# Appendix: Selection rule and correlation condition in double photoemission

## 1. Premises and conventions

One photon of energy $h\nu=\hbar\omega$ is absorbed and two electrons leave. The derivation uses these premises.

1. The light is a classical, linearly polarised field, treated to first order. Its vector potential is uniform over the system (dipole approximation): $\mathbf A(t)=A_0\boldsymbol\epsilon\cos\omega t$, with a real unit vector $\boldsymbol\epsilon$.
2. The nuclei are fixed, and spin-orbit coupling is left out.
3. The velocity form of the coupling is used throughout. The elementary charge is $q_e>0$, so an electron carries $-q_e$.

Replacing each momentum $\mathbf p_i$ by $\mathbf p_i+q_e\mathbf A$ in the kinetic energy gives the linear coupling

$$W(t)=\frac{q_e}{m}\,\mathbf A(t)\cdot\sum_i\mathbf p_i .$$

The quadratic term depends on time alone when $\mathbf A$ is uniform. It multiplies every state by the same phase and causes no transition. The part of $\cos\omega t$ that absorbs energy is $\tfrac12e^{-i\omega t}$, so Fermi's golden rule gives

$$\Gamma_{fi}=\frac{2\pi}{\hbar}\left(\frac{q_eA_0}{2m}\right)^2|M_{fi}|^2\,\delta(E_f-E_i-h\nu),\qquad M_{fi}=\langle f|D|i\rangle,$$

with $D=\sum_i d_i$ and $d=\boldsymbol\epsilon\cdot\mathbf p$. The operator $D$ is a sum of one-electron operators and does not act on spin.

## 2. The selection rule for determinants

Let $\{|p\rangle\}$ be a complete orthonormal set of spin orbitals, for example the eigenfunctions of one Hermitian mean-field Hamiltonian. In second quantisation

$$D=\sum_{pq}d_{pq}\,c_p^\dagger c_q,\qquad d_{pq}=\langle p|d|q\rangle .$$

Each term empties one orbital and fills one orbital. Acting on a determinant, it produces a determinant that differs from the first in at most one occupied orbital. In pair emission two occupied orbitals are emptied and two continuum orbitals are filled, so the final determinant differs from the initial one in two orbitals. Determinants with different occupations are orthogonal, and therefore

$$\boxed{\;M_{fi}=0\ \text{ for pair emission between determinants of one orthonormal orbital set.}\;}$$

The role of orthogonality is visible for two electrons in a spin singlet. The spin factor is common to both states and drops out, which leaves symmetric spatial functions. Take the initial function $|gg\rangle$ and the final function

$$|F\rangle=\frac{|k_1k_2\rangle+|k_2k_1\rangle}{\sqrt2}.$$

Since $D|gg\rangle=|dg,g\rangle+|g,dg\rangle$, both terms of $\langle F|$ contribute equally, and

$$M=\sqrt2\,\big(\langle k_1|d|g\rangle\langle k_2|g\rangle+\langle k_1|g\rangle\langle k_2|d|g\rangle\big).\tag{1}$$

One electron takes up the photon, and the other must reach the continuum through an overlap. The overlaps vanish if $k_1$, $k_2$ and $g$ belong to one mean field. If the final orbitals belong to a different mean field, the overlaps can differ from zero, and then (1) can be nonzero although each state has a single configuration, that is, one choice of occupied spatial orbitals.

## 3. The correlation condition

Now let the initial singlet be general,

$$|\Psi\rangle=\sum_{pq}C_{pq}|pq\rangle,\qquad C_{pq}=C_{qp},$$

where $p,q$ run over spatial orbitals of one orthonormal set that contains $k_1\neq k_2$. The coefficient matrix of $D|\Psi\rangle$ is $dC+Cd^{T}$, which is symmetric. Projection on $\langle F|$ gives

$$M=\sqrt2\sum_p\big(d_{k_1p}\,C_{pk_2}+C_{k_1p}\,d_{k_2p}\big).\tag{2}$$

Every term contains a coefficient with at least one index equal to $k_1$ or $k_2$. With the final state $|F\rangle$, pair emission therefore requires that the initial state contain configurations in which one of the detected orbitals is already occupied. A single determinant $|gg\rangle$ of the same mean field has none. Mixing among bound orbitals has none either, so correlation is necessary here but not sufficient.

The final state can supply the correlation instead. For $|i\rangle=|gg\rangle$ and a final singlet $|f\rangle=\sum_{pq}B_{pq}|pq\rangle$ with symmetric $B$,

$$M=2\sum_pB^*_{pg}\,d_{pg}.\tag{3}$$

This requires an admixture in the final state in which $g$ is still occupied. Within one orthonormal orbital set, a nonzero pair amplitude thus shows that the initial state differs from $|gg\rangle$ or the final state differs from $|F\rangle$.

## 4. Free outgoing electrons

Take plane waves $\langle\mathbf r|\mathbf k\rangle=(2\pi)^{-3/2}e^{i\mathbf k\cdot\mathbf r}$ for the outgoing electrons. For a bound $\Psi$, which vanishes at infinity, integration by parts leaves no boundary term, and $D$ may act to the left:

$$\langle\mathbf k_1\mathbf k_2|D=\hbar\,\boldsymbol\epsilon\cdot(\mathbf k_1+\mathbf k_2)\,\langle\mathbf k_1\mathbf k_2| .$$

With the two-electron momentum function $\tilde\Psi(\mathbf k_1,\mathbf k_2)=\langle\mathbf k_1\mathbf k_2|\Psi\rangle$, symmetric for a singlet, the two terms of $\langle F|$ add up to

$$\boxed{\;M=\sqrt2\,\hbar\,\boldsymbol\epsilon\cdot(\mathbf k_1+\mathbf k_2)\,\tilde\Psi(\mathbf k_1,\mathbf k_2).\;}\tag{4}$$

The amplitude vanishes when the total momentum is perpendicular to $\boldsymbol\epsilon$, in particular for $\mathbf k_1=-\mathbf k_2$. This zero survives repulsion between the two electrons if no other force acts on them. The final function is then $e^{i\mathbf K\cdot\mathbf X}\chi(\mathbf x)$, with centre of mass $\mathbf X$ and relative coordinate $\mathbf x$. The total momentum operator $-i\hbar\nabla_{\mathbf X}$ still gives $\hbar\mathbf K$.

Equation (4) does not vanish identically for the determinant $|gg\rangle$, for which $\tilde\Psi=\tilde g(\mathbf k_1)\tilde g(\mathbf k_2)$. This does not contradict Section 2. Plane waves are eigenfunctions of the kinetic energy, not of the mean field that binds $g$, and their overlap $\langle\mathbf k|g\rangle=\tilde g(\mathbf k)$ is what enters (1). A nonzero value of (4) by itself is therefore no proof of correlation. Two tests remain: whether $\tilde\Psi$ factorises, and whether the amplitude survives when the overlap with $g$ is removed. Both are now applied to the hydrogen molecule.

## 5. Molecular-orbital and Heitler–London states

Let $a$ and $b$ be equal, real, normalised 1s functions centred at $+\mathbf R/2$ and $-\mathbf R/2$, with overlap $S=\langle a|b\rangle$. The orthonormal molecular orbitals are

$$g=\frac{a+b}{\sqrt{2(1+S)}},\qquad u=\frac{a-b}{\sqrt{2(1-S)}} .$$

The two singlet functions to be compared are

$$\Psi_{\rm MO}=g(1)g(2),\qquad \Psi_{\rm HL}=\frac{a(1)b(2)+b(1)a(2)}{\sqrt{2(1+S^2)}} .$$

Inverting the definitions gives $a,b=\sqrt{(1+S)/2}\;g\pm\sqrt{(1-S)/2}\;u$. In $a(1)b(2)+b(1)a(2)$ the mixed products cancel, and $(1+S)\,gg-(1-S)\,uu$ remains. Hence

$$\Psi_{\rm HL}=c_g\,gg-c_u\,uu,\qquad c_g=\frac{1+S}{\sqrt{2(1+S^2)}},\quad c_u=\frac{1-S}{\sqrt{2(1+S^2)}},\tag{5}$$

with $c_g^2+c_u^2=1$. For $0<S<1$ both coefficients are nonzero, so the Heitler–London function is not a single closed-shell determinant.

**Momentum functions.** Write $\varphi(r)=\sqrt{\kappa^3/\pi}\,e^{-\kappa r}$ for a 1s function at the origin. The angular integration of its Fourier transform gives

$$\tilde\varphi(k)=\frac{4\pi}{(2\pi)^{3/2}}\sqrt{\frac{\kappa^3}{\pi}}\;\frac1k\int_0^\infty r\,e^{-\kappa r}\sin kr\,dr .$$

The radial integral equals $2\kappa k/(k^2+\kappa^2)^2$, so

$$\tilde\varphi(k)=\frac{2\sqrt2}{\pi}\,\frac{\kappa^{5/2}}{(k^2+\kappa^2)^2}.\tag{6}$$

A shift of the centre adds a phase: $\tilde a=\tilde\varphi e^{-i\alpha}$ and $\tilde b=\tilde\varphi e^{i\alpha}$, with $\alpha=\mathbf k\cdot\mathbf R/2$. Consequently

$$\tilde g=\frac{2\tilde\varphi\cos\alpha}{\sqrt{2(1+S)}},\qquad \tilde u=\frac{-2i\,\tilde\varphi\sin\alpha}{\sqrt{2(1-S)}} .$$

With indexes 1 and 2 for the two momenta,

$$\tilde\Psi_{\rm MO}=\frac{2}{1+S}\,\tilde\varphi_1\tilde\varphi_2\cos\alpha_1\cos\alpha_2,\qquad
\tilde\Psi_{\rm HL}=\sqrt{\frac{2}{1+S^2}}\;\tilde\varphi_1\tilde\varphi_2\cos(\alpha_1-\alpha_2).\tag{7}$$

**Overlap.** Use $\lambda=(r_a+r_b)/R$ and $\mu=(r_a-r_b)/R$, for which $d^3r=(R^3/8)(\lambda^2-\mu^2)\,d\lambda\,d\mu\,d\phi$. With $\rho=\kappa R$ the integrations over $\phi$ and $\mu$ give

$$S=\frac{\rho^3}{4}\int_1^\infty\Big(2\lambda^2-\frac23\Big)e^{-\rho\lambda}\,d\lambda=e^{-\rho}\Big(1+\rho+\frac{\rho^2}{3}\Big).\tag{8}$$

**Factorisation test.** For any product $\tilde\Psi=\tilde g(\mathbf k_1)\tilde g(\mathbf k_2)$ the determinant

$$\Delta=\tilde\Psi(\mathbf k_1,\mathbf k_1)\tilde\Psi(\mathbf k_2,\mathbf k_2)-\tilde\Psi(\mathbf k_1,\mathbf k_2)^2$$

is zero. The molecular-orbital function obeys this, whereas (7) gives

$$\Delta_{\rm HL}=\frac{2}{1+S^2}\,\tilde\varphi_1^2\tilde\varphi_2^2\,\sin^2(\alpha_1-\alpha_2).$$

In the plane-wave amplitude, correlation thus appears as a failure to factorise after division by the dipole factor $\boldsymbol\epsilon\cdot(\mathbf k_1+\mathbf k_2)$.

## 6. Restoring orthogonality

Consider a model in which the mean field binds $g$ and no other orbital. The continuum orbitals must then be orthogonal to $g$. This property is built into the outgoing waves by

$$|\bar{\mathbf k}\rangle=|\mathbf k\rangle-|g\rangle\langle g|\mathbf k\rangle,\qquad \langle\bar{\mathbf k}|g\rangle=0 .$$

These functions are not orthonormal among themselves. Their squared amplitudes are therefore used below as a comparison of amplitudes, not as normalised rates.

By (1), the $gg$ part of any initial state now contributes nothing. In particular $\bar M_{\rm MO}=0$. For the $uu$ part, $\langle g|u\rangle=0$ gives

$$\langle\bar{\mathbf k}|u\rangle=\tilde u(\mathbf k),\qquad
\langle\bar{\mathbf k}|d|u\rangle=\hbar\,\boldsymbol\epsilon\cdot\mathbf k\,\tilde u(\mathbf k)-\tilde g(\mathbf k)\,d_{gu}.$$

Inserting these into (1), with $u$ in place of $g$ and the prefactor $-c_u$ from (5), yields

$$\bar M_{\rm HL}=-\sqrt2\,c_u\Big\{\hbar\,\boldsymbol\epsilon\cdot(\mathbf k_1+\mathbf k_2)\,\tilde u_1\tilde u_2-d_{gu}\big(\tilde g_1\tilde u_2+\tilde u_1\tilde g_2\big)\Big\}.\tag{9}$$

Let the polarisation be perpendicular to the molecular axis. Reflection in the plane through the axis perpendicular to $\boldsymbol\epsilon$ leaves $g$ and $u$ unchanged and reverses $d$, so $d_{gu}=0$. With $\tilde u_1\tilde u_2=-2\tilde\varphi_1\tilde\varphi_2\sin\alpha_1\sin\alpha_2/(1-S)$,

$$\boxed{\;\bar M_{\rm MO}=0,\qquad \bar M_{\rm HL}=\frac{2\hbar\,\boldsymbol\epsilon\cdot(\mathbf k_1+\mathbf k_2)}{\sqrt{1+S^2}}\;\tilde\varphi_1\tilde\varphi_2\sin\alpha_1\sin\alpha_2\qquad(\boldsymbol\epsilon\perp\mathbf R).\;}\tag{10}$$

The plane-wave amplitude of the same state, from (4) and (7), has $\cos(\alpha_1-\alpha_2)=\cos\alpha_1\cos\alpha_2+\sin\alpha_1\sin\alpha_2$ in place of $\sin\alpha_1\sin\alpha_2$. The cosine product comes from $gg$ and is removed by orthogonality. The sine product comes from $uu$ and remains. The structure of (4) is thus kept, with the momentum function replaced by its correlated part.

For a general mixture $\cos\theta\,gg-\sin\theta\,uu$, the same steps replace $c_u$ by $\sin\theta$. At fixed orbitals and momenta, $|\bar M|^2$ is then proportional to the weight $\sin^2\theta$ of the second configuration. In this sense pair emission measures correlation.

The result agrees with (2): in this model $u$ is not a bound orbital, so the configuration $uu$ has components in the continuum. If the outgoing waves were made orthogonal to $u$ as well, every overlap in (1) would vanish for both configurations, and the Heitler–London amplitude would be zero too.

## 7. The sum energy

Let $E_n(N)$ be the energy levels of the system with $N$ electrons, $n=0$ being the ground state, and let the initial state be $E_0(N)$. When the emitted electrons are far from each other and from the rest, energy conservation reads

$$E_1+E_2=h\nu-\big[E_n(N-2)-E_0(N)\big]\le h\nu-I_2,\qquad I_2=E_0(N-2)-E_0(N).\tag{11}$$

For a metal at zero temperature, measure kinetic energies from the vacuum level outside the surface, and let $\varphi_w$ be the work function. Splitting the double removal into two steps gives

$$I_2=\big[E_0(N-2)-E_0(N-1)\big]+\big[E_0(N-1)-E_0(N)\big].$$

If the sample is so large that the first removal leaves the work function unchanged, each bracket equals $\varphi_w$, and the cutoff is

$$\boxed{\;E_1+E_2\le h\nu-2\varphi_w .\;}$$

For the hydrogen molecule no electron is left behind. At fixed nuclei the remaining energy is the nuclear repulsion alone, a single value, so (11) holds with the equality sign. The sum energy is then a sharp line at $h\nu-I_2$.

## 8. Numerical illustration: the hydrogen molecule

The model molecule has an assumed nuclear separation $R$ = 0.75 Å, an assumed orbital exponent $\kappa a_0$ = 1.2, with $a_0$ the Bohr radius, and an assumed double ionisation energy $I_2$ = 50 eV. The photon energy is 100 eV. All results below belong to this model.

**Energy and momentum.** The sum energy is 50.0 eV. Let the electrons share it equally, 25.0 eV each. Then

$$k=\frac{\sqrt{m(h\nu-I_2)}}{\hbar},$$

which is 2.56 Å⁻¹.

**Geometry.** Let $\mathbf R$ point along $\hat{\mathbf z}$ and $\boldsymbol\epsilon$ along $\hat{\mathbf x}$, and choose

$$\mathbf k_1=\frac{k(\hat{\mathbf x}+\hat{\mathbf z})}{\sqrt2},\qquad \mathbf k_2=\frac{k(\hat{\mathbf x}-\hat{\mathbf z})}{\sqrt2}.$$

The electrons leave at right angles, $\boldsymbol\epsilon\cdot(\mathbf k_1+\mathbf k_2)=\sqrt2\,k$, and $\alpha_1=-\alpha_2=\alpha=kR/(2\sqrt2)$, which is 0.679 rad.

**Initial states.** Equation (8) gives $S$ = 0.669. By (5), the configuration $uu$ has the weight $c_u^2$ = 0.0378 in the Heitler–London function.

**Amplitudes.** The angular factors are $\cos^2\alpha$ = 0.605 for the $gg$ part and $-\sin^2\alpha$ = −0.395 for the $uu$ part. Their sum, $\cos2\alpha$ = 0.211, is the factor of the Heitler–London function with plane waves. Equations (4), (6), (7) and (10) give the squared amplitudes:

| Outgoing waves | $\lvert M_{\rm MO}\rvert^2/\hbar^2$ (Å⁴) | $\lvert M_{\rm HL}\rvert^2/\hbar^2$ (Å⁴) |
|---|---|---|
| Plane waves | 9.27 × 10⁻⁵ | 1.08 × 10⁻⁵ |
| Orthogonal to $g$ | 0 | 3.79 × 10⁻⁵ |

With plane waves the molecular-orbital state gives the larger value, although it is a single determinant; the Heitler–London value is 0.117 times as large. Orthogonality removes the molecular-orbital signal completely. It raises the Heitler–London value by a factor of 3.51, because the $gg$ and $uu$ parts have opposite signs in this geometry and the cancelling $gg$ part is gone. The signal that remains is due to the $uu$ configuration, the correlated part of the Heitler–London state.

The nuclear separation $R$ is varied in the plot of the squared amplitudes, with the emission directions, the orbital exponent $\kappa a_0$ = 1.2 and the sum energy of 50.0 eV held fixed. With plane waves the Heitler–London signal vanishes at $R$ = 0.867 Å, where the $gg$ and $uu$ parts cancel, while the signal with waves orthogonal to $g$ stays finite. At $R$ = 1.73 Å the $gg$ part itself is zero, so the molecular-orbital signal vanishes and the two Heitler–London curves meet.

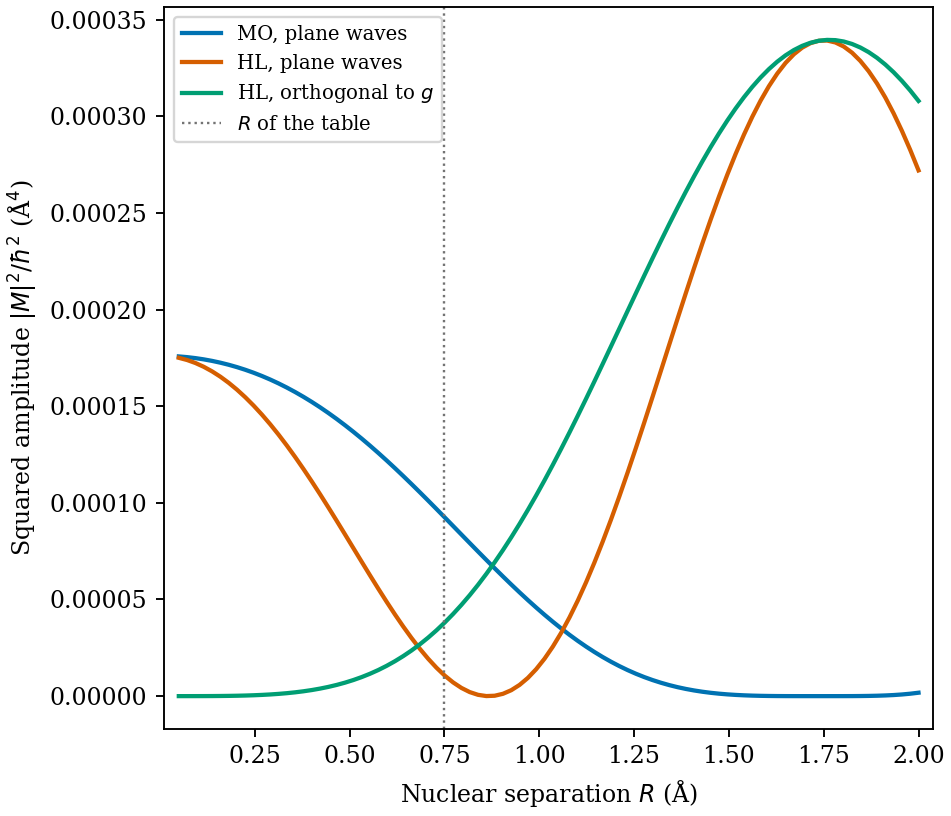

